# Capillary pull of a small meniscus at a rounded contact, and the parameters inferred from it

## Premises

A rigid, smooth sphere of radius $R$ stands at a gap $D\ge 0$ above a rigid, smooth flat. An axisymmetric meniscus joins the two. The force $F$ that it transmits is counted positive when it pulls them together.

1. The liquid is an incompressible continuum with surface tension $\gamma$ and volume $v$ per molecule.
2. The contact angles, measured through the liquid, have fixed values $\theta_1$ on the sphere and $\theta_2$ on the flat, with $c=\cos\theta_1+\cos\theta_2>0$.
3. At each gap the liquid is in equilibrium with an ideal vapour of temperature $T$ and relative humidity $\varphi<1$. The suction $p$ is the gas pressure minus the liquid pressure. The difference between the gas pressure and the saturation pressure is dropped beside $p$.
4. Gravity and direct forces between the solids are left out.
5. The meniscus is small: the lengths $r=\gamma/p$ and $b=\sqrt{F/\pi p}$ satisfy $r\ll b\ll R$.

## Statements

### Force law

With $L=\ln(1/\varphi)$, the suction is

$$p=\frac{k_BT}{v}\,L. \tag{1}$$

Up to a remainder of order $R\gamma r^2/b^2$, the force obeys

$$F+E=2\pi R\,(\gamma c-pD),\qquad E=2\pi R\gamma g\,\frac{r}{b}, \tag{2}$$

where $E$ is called the rim term and

$$g=\frac{\pi-\theta_1-\theta_2}{2}+\frac{\sin2\theta_1+\sin2\theta_2}{4}.$$

In contact, $D=0$, this gives

$$F=F_0\left[1-\frac{g}{c}\sqrt{\frac{r}{2cR}}+O\!\left(\frac rR\right)\right],\qquad F_0=2\pi R\gamma\,(\cos\theta_1+\cos\theta_2). \tag{3}$$

For $r/R\to0$ at fixed angles the pull tends to $F_0$, which depends neither on the meniscus radius nor on the humidity.

### Inversion

Let both solids have the same contact angle $\theta$. Let the height of the sphere be read on a scale $z$ on which contact lies at an unknown position $z_c$, so that $D=z-z_c$. The force is read at every combination of at least two humidities and at least two positions, $N$ readings in all. Sums and bars denote sums and means over these readings, and $u=z-\bar z$.

The corrected force $Y=F+E$ is linear in three coefficients:

$$Y=A-CL-BLu. \tag{4}$$

Their least-squares values are

$$C=-\frac{\sum (L-\bar L)\,Y}{Q_1},\qquad B=-\frac{\sum Lu\,Y}{Q_2},\qquad A=\bar Y+C\bar L, \tag{5}$$

with $Q_1=\sum(L-\bar L)^2$ and $Q_2=\sum L^2u^2$. The coefficient $A$ is the limiting pull $F_0$, and the parameters of the model follow as

$$\cos\theta=\frac{A}{4\pi R\gamma},\qquad v=\frac{2\pi Rk_BT}{B},\qquad z_c=\bar z-\frac CB. \tag{6}$$

### Errors

Errors are carried to first order, with $E\ll F$ and with $E$ held fixed. The symbol $\delta$ denotes the value used or inferred minus the true value. Independent force errors of zero mean and standard deviation $\sigma$ give

$$\sigma_A^2=\sigma^2\left(\frac1N+\frac{\bar L^2}{Q_1}\right),\qquad \sigma_B^2=\frac{\sigma^2}{Q_2},\qquad \sigma_C^2=\frac{\sigma^2}{Q_1}, \tag{7}$$

and $B$ is uncorrelated with $A$ and $C$. If all humidity readings are too high by a common factor $1+\varepsilon$, then

$$\delta A=-\varepsilon C,\qquad \frac{\delta B}{B}=\varepsilon\,\frac{\sum L}{\sum L^2},\qquad \delta C=0. \tag{8}$$

Errors in the coefficients and in the radius reach the parameters through

$$\delta\theta=-\cot\theta\left(\frac{\delta A}{A}-\frac{\delta R}{R}\right),\qquad \frac{\delta v}{v}=\frac{\delta R}{R}-\frac{\delta B}{B},\qquad \delta z_c=\frac{C\,\delta B-B\,\delta C}{B^2}, \tag{9}$$

where the first relation requires $|\delta\theta|\ll\tan\theta$.

## The problem

The system is a model of an oxide dimple on a micromechanical beam, held above a flat of the same oxide, with water condensed between them. The tip radius is 1 µm and the temperature is 295 K. The liquid has an assumed surface tension of 0.07 N/m. All values inferred below belong to this model and are not properties of real water or silicon dioxide.

The table gives the pull in nN. The readings were made for this exercise and are rounded to whole nanonewtons.

| Humidity $\varphi$ | $z$ = 1.0 nm | $z$ = 1.5 nm | $z$ = 2.0 nm |
|---|---|---|---|
| 0.70 | 571 | 411 | 259 |
| 0.80 | 597 | 506 | 408 |
| 0.90 | 625 | 574 | 532 |

Each force has an independent standard uncertainty $\sigma$ = 3 nN. The radius has a standard uncertainty of 2 %, and the common scale factor of the humidity readings one of 1 %. These three sources are independent. The temperature, the surface tension, the force scale and the steps in $z$ are taken as free of error.

Find $\theta$, $v$, $z_c$ and $F_0$ with their uncertainties, and the pull in contact at each of the three humidities.

## Proofs

### Suction

Measured from saturation, the chemical potential per molecule is $k_BT\ln\varphi$ in the ideal vapour and $-vp$ in the incompressible liquid. Equating the two gives (1), the Kelvin equation.

### Force law

Let $\rho$ be the distance of the liquid surface from the axis and $y$ its height above the flat. Let $\alpha$ be the angle between the upward tangent of the meridian and the inward radial direction, so that $dy=-\tan\alpha\,d\rho$. On the flat, $\alpha=\theta_2$. The contact line on the sphere has radius $\rho_1=R\sin\beta$. The solid is tilted there by the angle $\beta$, so the meridian ends at $\alpha=\pi-\theta_1-\beta$.

Consider the belt of liquid surface between two heights. Surface tension acts on each edge with an axial force of magnitude $2\pi\gamma\rho\sin\alpha$, and the pressure difference $p$ acts on the projected area between the edges. Axial balance of the belt requires that

$$2\pi\gamma\rho\sin\alpha+\pi p\rho^2=F \tag{10}$$

be constant along the meridian. At either contact line this expression is the axial pull of the surface tension plus the suction on the wetted area, so the constant is the transmitted force.

Division by $\pi p$ turns (10) into $\rho^2+2r\rho\sin\alpha=b^2$, with the positive root

$$\rho(\alpha)=\sqrt{b^2+r^2\sin^2\alpha}-r\sin\alpha.$$

To leading order in $r/b$ the meridian is therefore a circular arc of radius $r$, and $b$ is the wetted radius. Integrating $dy=-\tan\alpha\,\rho'(\alpha)\,d\alpha$ from the flat to the sphere gives the height of the upper contact line:

$$\int_{\theta_2}^{\pi-\theta_1-\beta}\left(r\sin\alpha-\frac{r^2\sin^2\alpha}{\sqrt{b^2+r^2\sin^2\alpha}}\right)d\alpha=D+R(1-\cos\beta). \tag{11}$$

The left side is at most $2r$, and $R(1-\cos\beta)\ge\rho_1^2/2R$. Hence $\rho_1^2\le4Rr$ and $\sin\beta\le4r/\rho_1$, so $\beta$ is at most of order $r/b$.

Expand both sides of (11), dropping terms of order $r^3/b^2$. The integral of $\sin^2\alpha$ from $\theta_2$ to $\pi-\theta_1$ equals $g$, so the left side becomes

$$rc-r\beta\sin\theta_1-\frac{gr^2}{b}.$$

With $\rho_1^2=b^2-2r\rho_1\sin(\theta_1+\beta)$, the right side becomes

$$D+\frac{b^2}{2R}-r\beta\sin\theta_1.$$

The terms in $\beta$ cancel and leave

$$\frac{b^2}{2R}=rc-D-\frac{gr^2}{b}.$$

Multiplication by $2\pi Rp$, with $\pi pb^2=F$ and $pr=\gamma$, gives (2).

At $D=0$ the leading order is $b^2=2cRr$, and inserting it in $E$ gives (3). The wetted area $2\pi cRr$ grows in proportion to $r$ while the suction $\gamma/r$ falls in inverse proportion, which is why their product $F_0$ contains no humidity.

### Inversion

Insert (1), $c=2\cos\theta$ and $D=u+\bar z-z_c$ into (2). The result is (4) with

$$A=4\pi R\gamma\cos\theta,\qquad B=\frac{2\pi Rk_BT}{v},\qquad C=B(\bar z-z_c),$$

and solving for the parameters gives (6). Now write (4) as

$$Y=(A-C\bar L)-C\,(L-\bar L)-B\,Lu.$$

The three columns $1$, $L-\bar L$ and $Lu$ are mutually orthogonal over the readings, because $L-\bar L$ sums to zero and $u$ sums to zero at each humidity. Each least-squares coefficient is then the projection of $Y$ on its own column, which is (5).

With a single humidity, $Q_1=0$: the data fix the combination $A-CL$, and a change of contact angle cannot be told from a shift of $z_c$. With a single position, $Q_2=0$ and $B$ is undetermined. In the coefficients of (4), $\gamma$ and $\theta$ occur as the product $\gamma\cos\theta$, so (6) needs $\gamma$ as an input.

### Errors

Projections of independent errors of equal variance on orthogonal columns are uncorrelated. Each has the variance $\sigma^2$ divided by the squared norm of its column. Thus $\bar Y$, $C$ and $B$ have variances $\sigma^2/N$, $\sigma^2/Q_1$ and $\sigma^2/Q_2$, and $A=\bar Y+C\bar L$ completes (7).

If the humidity readings are too high by the factor $1+\varepsilon$, the true logarithm is $L+\varepsilon$ to first order. The data then contain the extra term $-\varepsilon C-\varepsilon Bu$. Its constant part shifts $A$ by $-\varepsilon C$. Its part in $u$ is orthogonal to the first two columns and shifts $B$ by $\varepsilon B\sum Lu^2/Q_2$. On a full grid the sums over humidity and position factorise, which gives (8).

Differentiating (6) gives (9). Since $B$ and $C$ are uncorrelated, the force scatter contributes to the variance of the contact position the amount

$$\sigma_{z_c}^2=\frac{\sigma^2}{B^2}\left(\frac{1}{Q_1}+\frac{C^2}{B^2Q_2}\right). \tag{12}$$

## Solution

### Parameters

The grid has $N=9$, $\bar L$ = 0.228, $\bar z$ = 1.5 nm, $Q_1$ = 0.0949 and $Q_2$ = 0.0941 nm².

The rim term depends on the unknowns, so a first pass uses $Y=F$ in (5) and (6). It yields the values marked with a superscript $(0)$. From them and from each measured force follow $p$, $r$, $b$ and a first rim term $E^{(0)}$.

At a given reading, $r/b=\gamma\sqrt{\pi/(pF)}$ is proportional to $\sqrt v$. All nine rim terms therefore change by one common factor when the parameters change:

$$E=sE^{(0)},\qquad s=\frac{g(\theta)}{g(\theta^{(0)})}\sqrt{\frac{v}{v^{(0)}}}. \tag{13}$$

By (5), the coefficients for $Y=F+sE^{(0)}$ are linear in $s$. With (6), the second relation in (13) becomes one equation for $s$, whose root is $s$ = 1.044.

| Quantity | First pass | With rim term |
|---|---|---|
| $A$ (nN) | 646.7 | 675.4 |
| $B$ (nN/nm) | 868 | 849 |
| $C$ (nN) | 650 | 685 |
| $\theta$ (degrees) | 42.7 | 39.8 |
| $v$ (nm³) | 0.0295 | 0.0301 |
| $z_c$ (nm) | 0.75 | 0.69 |

The sum of squared residuals of the final fit, divided by $\sigma^2$, is 5.4 for six degrees of freedom.

The solution meets the geometric premises. The smallest gap is 0.31 nm and is positive. Over the nine readings, $r/b$ is at most 0.045, $b/R$ at most 0.12 and $E/F$ at most 0.082.

The remainder of (2) follows by solving $R\sin\beta=\rho(\pi-\theta-\beta)$ for $\beta$ and taking $D$ from the unexpanded integral (11). At the four corner readings of the data table its magnitude is at most 1.3 nN, which is below $\sigma$.

### Error budget

The force scatter is carried through (7), (9) and (12), the radius through (9), and the humidity scale through (8) and (9). The three independent contributions add in quadrature.

| Source | $F_0$ (nN) | $\theta$ (degrees) | $v$ (%) | $z_c$ (nm) |
|---|---|---|---|---|
| Force scatter | 2.4 | 0.25 | 1.2 | 0.015 |
| Radius | 0 | 1.37 | 2.0 | 0 |
| Humidity scale | 6.8 | 0.70 | 3.6 | 0.029 |
| Combined | 7.3 | 1.56 | 4.3 | 0.033 |

The inferred parameters of the model are:

- contact angle $\theta$ = (39.8 ± 1.6)°;
- molecular volume $v$ = (0.0301 ± 0.0013) nm³;
- contact position $z_c$ = (0.69 ± 0.03) nm;
- limiting pull $F_0$ = (675 ± 7) nN.

The radius makes the largest contribution to the uncertainty of $\theta$, and the humidity scale makes the largest to those of the other three. Omitting the rim term raises the inferred angle by 2.8°, which exceeds its combined uncertainty.

### Pull in contact

Equations (1) and (3), with the inferred parameters, give the following values at $D=0$.

| Humidity $\varphi$ | $p$ (MPa) | $r$ (nm) | $b$ (nm) | $F$ (nN) | $1-F/F_0$ (%) |
|---|---|---|---|---|---|
| 0.70 | 48.2 | 1.45 | 66 | 662 | 1.9 |
| 0.80 | 30.2 | 2.32 | 83 | 659 | 2.4 |
| 0.90 | 14.2 | 4.92 | 121 | 651 | 3.6 |

From the lowest to the highest humidity the meniscus radius $r$ grows by a factor of 3.4, while the pull in contact falls by 1.7 %. This fall comes from the rim term. The rise of the tabulated readings with humidity at fixed $z$ comes from the term $-2\pi RpD$ in (2), which vanishes in contact.

Three almost straight curves fan out from nearly the same pull at contact, just below $F_0$ = 675 nN, and fall the more steeply the drier the vapour. They show $F$ from (2) against the position $z$ at the three humidities, together with the nine readings, for $R$ = 1 µm and the inferred $\theta$ = 39.8°, $v$ = 0.0301 nm³ and $z_c$ = 0.69 nm. The small distance by which they stay below $F_0$ at $z_c$ is the rim term.

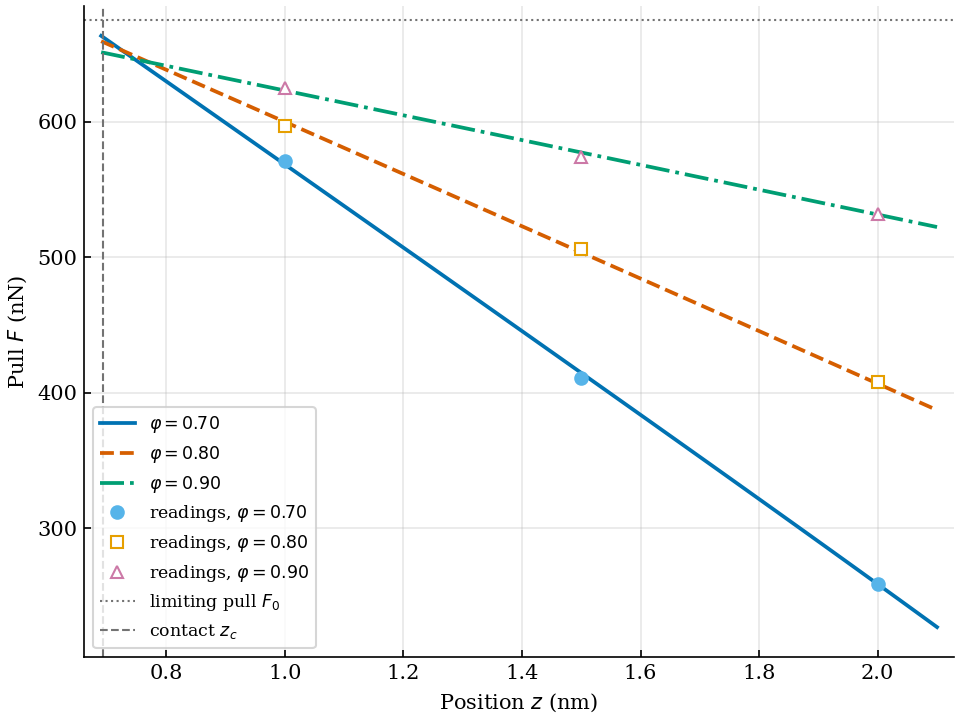

